\section*{Static bending of a cantilever by differential surface stress}

A coating that swells on one face of a cantilever turns a chemical signal into a deflection. The seven problems below derive this deflection and evaluate it for a palladium-coated silicon cantilever that takes up hydrogen.

\subsection*{Premises and conventions}

The cantilever is a homogeneous, linearly elastic rectangular plate of length $L$, width $b$ and thickness $t$, with $t\ll b$ and $t\ll L$. The coordinate $x$ runs along the length from the root, $y$ across the width from the centre line, and $z$ upward from the midplane. The deflection $w$ is positive upward, the curvature is $\kappa=\partial^2w/\partial x^2$, and tensile stress is positive. We use linear thin-plate (Kirchhoff) theory: normals stay straight and normal to the midplane, $\sigma_{zz}=0$, strains and slopes are small, and terms quadratic in the slopes are dropped from the strains.

A surface stress is an in-plane force per unit length carried by a face, positive in tension. The top face carries $s_+$ and the bottom face $s_-$, and their difference is $\Delta s=s_+-s_-$. Both are uniform, isotropic in the plane, independent of strain, and counted from a flat, stress-free reference state.

The edges are free of force and moment. The support fixes the height and both slopes at the centre of the root, and it leaves the plate free to stretch and to curl across its width.

\subsection*{Problem 1: The biaxial modulus}

A layer has the same strain $\varepsilon$ in every in-plane direction, and $\sigma_{zz}=0$. Find the ratio $M=\sigma/\varepsilon$ of in-plane stress to strain for (a) an isotropic solid with Young's modulus $E$ and Poisson's ratio $\nu$, (b) a cubic crystal with a (001) face, and (c) a cubic crystal with a (111) face.

\paragraph{Solution.}
(a) With $\sigma_{xx}=\sigma_{yy}=\sigma$, Hooke's law gives $\varepsilon=(\sigma-\nu\sigma)/E$, so
\begin{equation}
M=\frac{E}{1-\nu}. \label{eq:Miso}
\end{equation}

(b) Let $C_{11}$, $C_{12}$ and $C_{44}$ be the cubic stiffness constants. The condition $\sigma_{zz}=2C_{12}\varepsilon+C_{11}\varepsilon_{zz}=0$ fixes $\varepsilon_{zz}$. Inserting it in $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}$ gives
\begin{equation}
M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \label{eq:M001}
\end{equation}

(c) In the cube axes, write the strain as $\varepsilon_{ij}=\varepsilon\,\delta_{ij}+\eta\,n_in_j$, with the normal $\mathbf n=(1,1,1)/\sqrt3$ and $\eta=\varepsilon_{zz}-\varepsilon$. With $A=C_{11}+2C_{12}$, each diagonal stress component is $A(\varepsilon+\eta/3)$ and each off-diagonal component is $2C_{44}\eta/3$. The principal stresses along $\mathbf n$ and in the plane are then
\begin{equation}
\sigma_{zz}=A\left(\varepsilon+\frac{\eta}{3}\right)+\frac{4C_{44}\eta}{3},
\qquad
\sigma=A\left(\varepsilon+\frac{\eta}{3}\right)-\frac{2C_{44}\eta}{3}.
\end{equation}
Setting $\sigma_{zz}=0$ gives $\eta=-3A\varepsilon/(A+4C_{44})$ and $\sigma=-2C_{44}\eta$, so
\begin{equation}
M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}. \label{eq:M111}
\end{equation}
In all three cases the stress is isotropic in the plane, and one modulus $M$ describes the response.

\subsection*{Problem 2: Curvature from force and moment balance}

Find the midplane strain $\varepsilon_0$ and the curvature $\kappa$ produced by $s_+$ and $s_-$.

\paragraph{Solution.}
Try a deflection with equal curvature along $x$ and $y$,
\begin{equation}
w(x,y)=\frac{\kappa}{2}\,(x^2+y^2). \label{eq:shape}
\end{equation}
The in-plane displacements are $\varepsilon_0x-z\,\partial w/\partial x$ and $\varepsilon_0y-z\,\partial w/\partial y$. The strain is therefore $\varepsilon(z)=\varepsilon_0-\kappa z$ in both directions, and the stress is $M\varepsilon(z)$.

The force and moment per unit length, surface terms included, are the same on every cut normal to the plane. Being uniform, they satisfy equilibrium in the interior, and the free edges require them to vanish:
\begin{align}
\int_{-t/2}^{t/2}M\varepsilon\,dz+s_++s_-&=Mt\,\varepsilon_0+s_++s_-=0,\\
\int_{-t/2}^{t/2}M\varepsilon\,z\,dz+\frac t2\,(s_+-s_-)&=-\frac{Mt^3}{12}\,\kappa+\frac t2\,\Delta s=0. \label{eq:moment}
\end{align}
Hence
\begin{equation}
\varepsilon_0=-\frac{s_++s_-}{Mt},
\qquad
\kappa=\frac{6\,\Delta s}{Mt^2}. \label{eq:kappa}
\end{equation}
The trial shape meets all the conditions, so by the uniqueness theorem of linear elasticity it is the solution. The sum of the surface stresses changes the length of the plate, and their difference bends it. A positive $\Delta s$ curls the plate upward.

\subsection*{Problem 3: Tip deflection}

Find the tip deflection $\delta=w(L,0)$ and the tip slope $\theta$. Then find the curvature of an isotropic plate that is instead kept straight across its width over its whole length.

\paragraph{Solution.}
Equation~\eqref{eq:shape} has zero height and slope at the centre of the root, so $\delta=\kappa L^2/2$ and $\theta=\kappa L$. For an isotropic cantilever, Eqs.~\eqref{eq:Miso} and \eqref{eq:kappa} give Stoney's formula and the corresponding deflection:
\begin{equation}
\boxed{\;\kappa=\frac{6(1-\nu)\,\Delta s}{Et^2},
\qquad
\delta=\frac{3(1-\nu)L^2\,\Delta s}{Et^2}\;} \label{eq:stoney}
\end{equation}
For a (001) or (111) cubic plate, $E/(1-\nu)$ is replaced by $M_{001}$ or $M_{111}$. The width drops out, and the deflection per unit surface stress scales as $(L/t)^2$.

If the plate is kept straight across its width, the bending strain is $-\kappa'z$ along $x$ and zero along $y$. Hooke's law then gives the bending stress $\sigma_{xx}=-E\kappa'z/(1-\nu^2)$. Using it in the moment balance of Eq.~\eqref{eq:moment} yields
\begin{equation}
\kappa'=\frac{6(1-\nu^2)\,\Delta s}{Et^2}=(1+\nu)\,\kappa .
\end{equation}
The freedom to curl is thus a premise of Eq.~\eqref{eq:stoney}, which contains no correction for a clamp that holds the root line straight.

\subsection*{Problem 4: A swelling film as a surface stress}

A film of thickness $h$ and biaxial modulus $M_f$ is bonded to the top of a plate of modulus $M_s$. If detached, the film would expand by a uniform isotropic strain $\varepsilon^*$. The bottom face has $s_-=0$. Find $\Delta s$ and the deflection in the thin-film limit, using $m=M_f/M_s$ and $r=h/t$.

\paragraph{Solution.}
The film stress is $M_f(\varepsilon-\varepsilon^*)$, where $\varepsilon$ is the strain that the plate imposes on the film. For $|\varepsilon|\ll|\varepsilon^*|$, the force per unit length in the film is
\begin{equation}
\Delta s=-M_fh\,\varepsilon^*. \label{eq:ds}
\end{equation}
Equation~\eqref{eq:kappa} then gives the thin-film curvature and deflection,
\begin{equation}
\kappa_0=-\frac{6mr\,\varepsilon^*}{t},
\qquad
\delta_0=-\frac{3mrL^2\varepsilon^*}{t}. \label{eq:thin}
\end{equation}
A swelling film is in compression and bends the tip downward, away from the coated side.

To check the premise, evaluate the strain of the top face: $\varepsilon_0-\kappa_0t/2=-4\Delta s/(M_st)=4mr\,\varepsilon^*$. Equation~\eqref{eq:thin} therefore requires $4mr\ll1$. Placing the film force at $z=t/2$ also requires $r\ll1$.

\subsection*{Problem 5: Correction for finite film thickness}

Treat the film as a second elastic layer of the thin plate, and find the factor $f$ that multiplies Eq.~\eqref{eq:thin}.

\paragraph{Solution.}
The strain $\varepsilon_0-\kappa z$ now extends through the film, whose centre lies at $z_f=(t+h)/2$. The film carries the force per unit length
\begin{equation}
N=M_fh\,(\varepsilon_0-\kappa z_f-\varepsilon^*). \label{eq:N}
\end{equation}
The force and moment balances become
\begin{equation}
M_st\,\varepsilon_0+N=0,
\qquad
Nz_f=\frac{\kappa}{12}\left(M_st^3+M_fh^3\right).
\end{equation}
Use these to eliminate $\varepsilon_0$ and $N$ from Eq.~\eqref{eq:N}:
\begin{equation}
\kappa\left[\frac{M_st^3+M_fh^3}{12z_f}\left(\frac{1}{M_fh}+\frac{1}{M_st}\right)+z_f\right]=-\varepsilon^*.
\end{equation}
In terms of $m$ and $r$ this gives $\kappa=f\kappa_0$ and $\delta=f\delta_0$, with
\begin{equation}
f=\frac{1+r}{(1+mr)(1+mr^3)+3mr(1+r)^2}=1-(4m-1)\,r+O(r^2). \label{eq:f}
\end{equation}
As $r\to0$, $f\to1$ and the surface-stress result is recovered.

\subsection*{Problem 6: Palladium on silicon in hydrogen}

A Si(001) cantilever has $L=200\,\mu$m, $b=40\,\mu$m and $t=2\,\mu$m. Its top face carries $h=20$\,nm of palladium. Use these compiled stiffness constants, for silicon from Oses (2018) and for palladium from Blaschke:
\begin{center}
\begin{tabular}{lccc}
\hline
 & $C_{11}$ (GPa) & $C_{12}$ (GPa) & $C_{44}$ (GPa)\\
\hline
Si & $165.64$ & $63.94$ & not needed\\
Pd & $227.1$ & $176.04$ & $71.73$\\
\hline
\end{tabular}
\end{center}
The model film is assumed to be (111)-oriented, elastic, and stress-free without hydrogen, with stiffness constants that hydrogen leaves unchanged. Hydrogen is assumed to form a uniform dilute solution in equilibrium with an ideal H$_2$ gas of partial pressure $p$. Sieverts' law then gives the atomic ratio $c$ of H to Pd, and we take the swelling to be linear in $c$:
\begin{equation}
c=K_S\sqrt{p/p_0},
\qquad
\varepsilon^*=\beta c. \label{eq:sieverts}
\end{equation}
The assumed parameters are $\beta=0.06$ and a stress-independent $K_S=0.02$, referred to $p_0=100$\,kPa. Find the deflection at $p=0.25$, $1$ and $4$\,kPa.

\paragraph{Solution.}
Equations~\eqref{eq:M001} and \eqref{eq:M111} give $M_s=180$\,GPa and $M_f=288$\,GPa. The deflection per unit surface stress is
\begin{equation}
\frac{\delta_0}{\Delta s}=\frac{3L^2}{M_st^2}=166\ \frac{\mathrm{nm}}{\mathrm{N/m}}.
\end{equation}
With $m=1.60$ and $r=0.0100$, Eq.~\eqref{eq:f} gives $f=0.948$. The two-layer deflection is therefore $5.2$\,\% smaller in magnitude than the thin-film value. Equations~\eqref{eq:sieverts}, \eqref{eq:ds} and \eqref{eq:thin} supply the entries of the table.
\begin{center}
\begin{tabular}{ccccccc}
\hline
$p$ (kPa) & $c$ (\%) & $\varepsilon^*$ (ppm) & $\Delta s$ (N/m) & $\kappa_0$ (m$^{-1}$) & $\delta_0$ (nm) & $f\delta_0$ (nm)\\
\hline
$0.25$ & $0.100$ & $60$ & $-0.345$ & $-2.87$ & $-57.5$ & $-54.5$\\
$1$ & $0.200$ & $120$ & $-0.691$ & $-5.75$ & $-115$ & $-109$\\
$4$ & $0.400$ & $240$ & $-1.38$ & $-11.5$ & $-230$ & $-218$\\
\hline
\end{tabular}
\end{center}
These values rest on the assumed film parameters and belong to the model. The tip moves away from the palladium, and its deflection doubles for each fourfold rise in pressure. At the highest pressure the tip slope has the magnitude $f|\kappa_0|L=0.22$\,\%, consistent with the premise of small slopes.

The magnitude of the tip deflection is plotted against the palladium thickness $h$ at $p=1$\,kPa, with $L=200\,\mu$m, $t=2\,\mu$m and $m=1.60$ held fixed. The thin-film value $|\delta_0|$ grows in proportion to $h$, and the two-layer value $f|\delta_0|$ stays close to it while $4mr\ll1$, as it does for the marked film of 20 nm. For thicker films the two-layer deflection falls increasingly short of the thin-film value and passes through a maximum before $h$ reaches $t$.

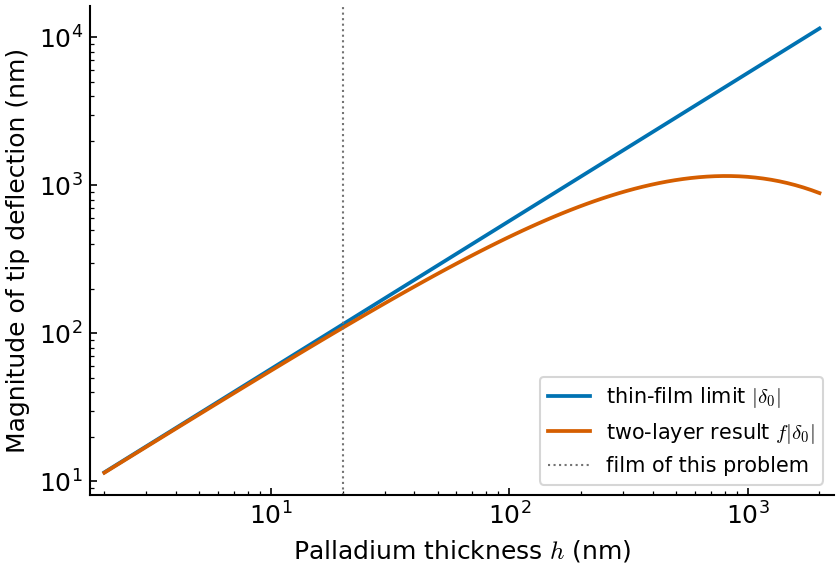

\subsection*{Problem 7: Temperature error of the hydrogen reading}

The same cantilever warms uniformly by $\Delta T$, with $K_S$, $\beta$ and the moduli held fixed. The compiled linear expansion coefficients at $293$\,K are $\alpha_f=11.8$\,ppm/K for palladium and $\alpha_s=2.6$\,ppm/K for silicon (Kaye and Laby Online, NPL). Find the thermal deflection per kelvin. What temperature stability keeps the inferred pressure within a fraction $q=1$\,\% of the true value at $p=1$\,kPa?

\paragraph{Solution.}
An expansion common to both layers adds to $\varepsilon_0$ and leaves the stresses and $\kappa$ unchanged. The strain that drives bending is therefore the mismatch
\begin{equation}
\varepsilon^*=\beta c+\Delta\alpha\,\Delta T,
\qquad
\Delta\alpha=\alpha_f-\alpha_s .
\end{equation}
Equations~\eqref{eq:thin} and \eqref{eq:f} give
\begin{equation}
\frac{\partial\delta}{\partial T}=-\frac{3fmrL^2\,\Delta\alpha}{t}=-8.36\ \mathrm{nm/K}.
\end{equation}
Warming bends the cantilever in the same direction as hydrogen uptake. A readout that attributes the whole deflection to hydrogen and inverts Eq.~\eqref{eq:sieverts} reports the apparent pressure
\begin{equation}
p_{\mathrm{app}}=p\left(1+\frac{\Delta\alpha\,\Delta T}{\beta c}\right)^2 .
\end{equation}
Because of the square, warming causes a larger error than an equal small cooling and so sets the limit:
\begin{equation}
|\Delta T|\le\frac{\beta c}{\Delta\alpha}\left(\sqrt{1+q}-1\right)=65\ \mathrm{mK}.
\end{equation}
At $1$\,kPa of hydrogen the model sensor thus deflects by $109$\,nm away from its palladium face, and its temperature must be held within $65$\,mK to keep the pressure error from thermal expansion within $1$\,\%.